# Reading carrier positions from a point-contact pulse

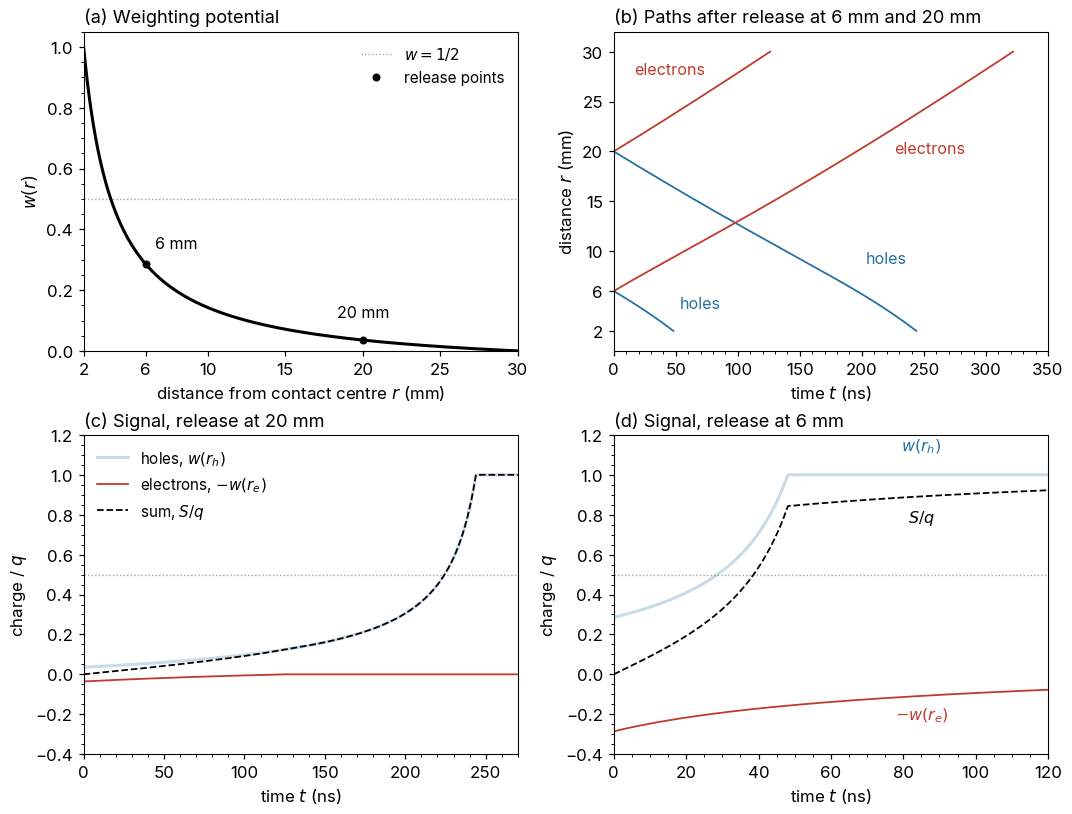

The model is a depleted germanium crystal between concentric hemispherical electrodes, with point-like carrier groups and a saturating drift speed. The weighting potential $w$ is the fraction of a carrier's charge mirrored on the contact.

## Electrons gone: time marks a radius

1. **In (a), $w$ climbs mostly within a few millimetres of the contact.** A distant hole's field lines end mainly on the large outer electrode.

2. **In (b), the long hole path steepens only mildly near the contact, yet the signal in (c) steepens more than tenfold.** The late rise therefore comes chiefly from the gradient of $w$, not from acceleration.

3. **In (c), the electron term has vanished well before half charge.** The holes are then exactly where (a) crosses its dotted line, whatever their speed.

## Electrons present: the deficit marks a second radius

4. **In (d), when the dashed sum reaches one half, the blue curve is already well above it.** The holes must go deeper to offset $-w(r_e)$.

5. **The sum kinks when the holes arrive, near 48 ns.** Its shortfall from 1 is now $w(r_e)$ alone. Carried back to (a), that shortfall puts the electrons between 9 and 10 mm, and the lower red path in (b) agrees.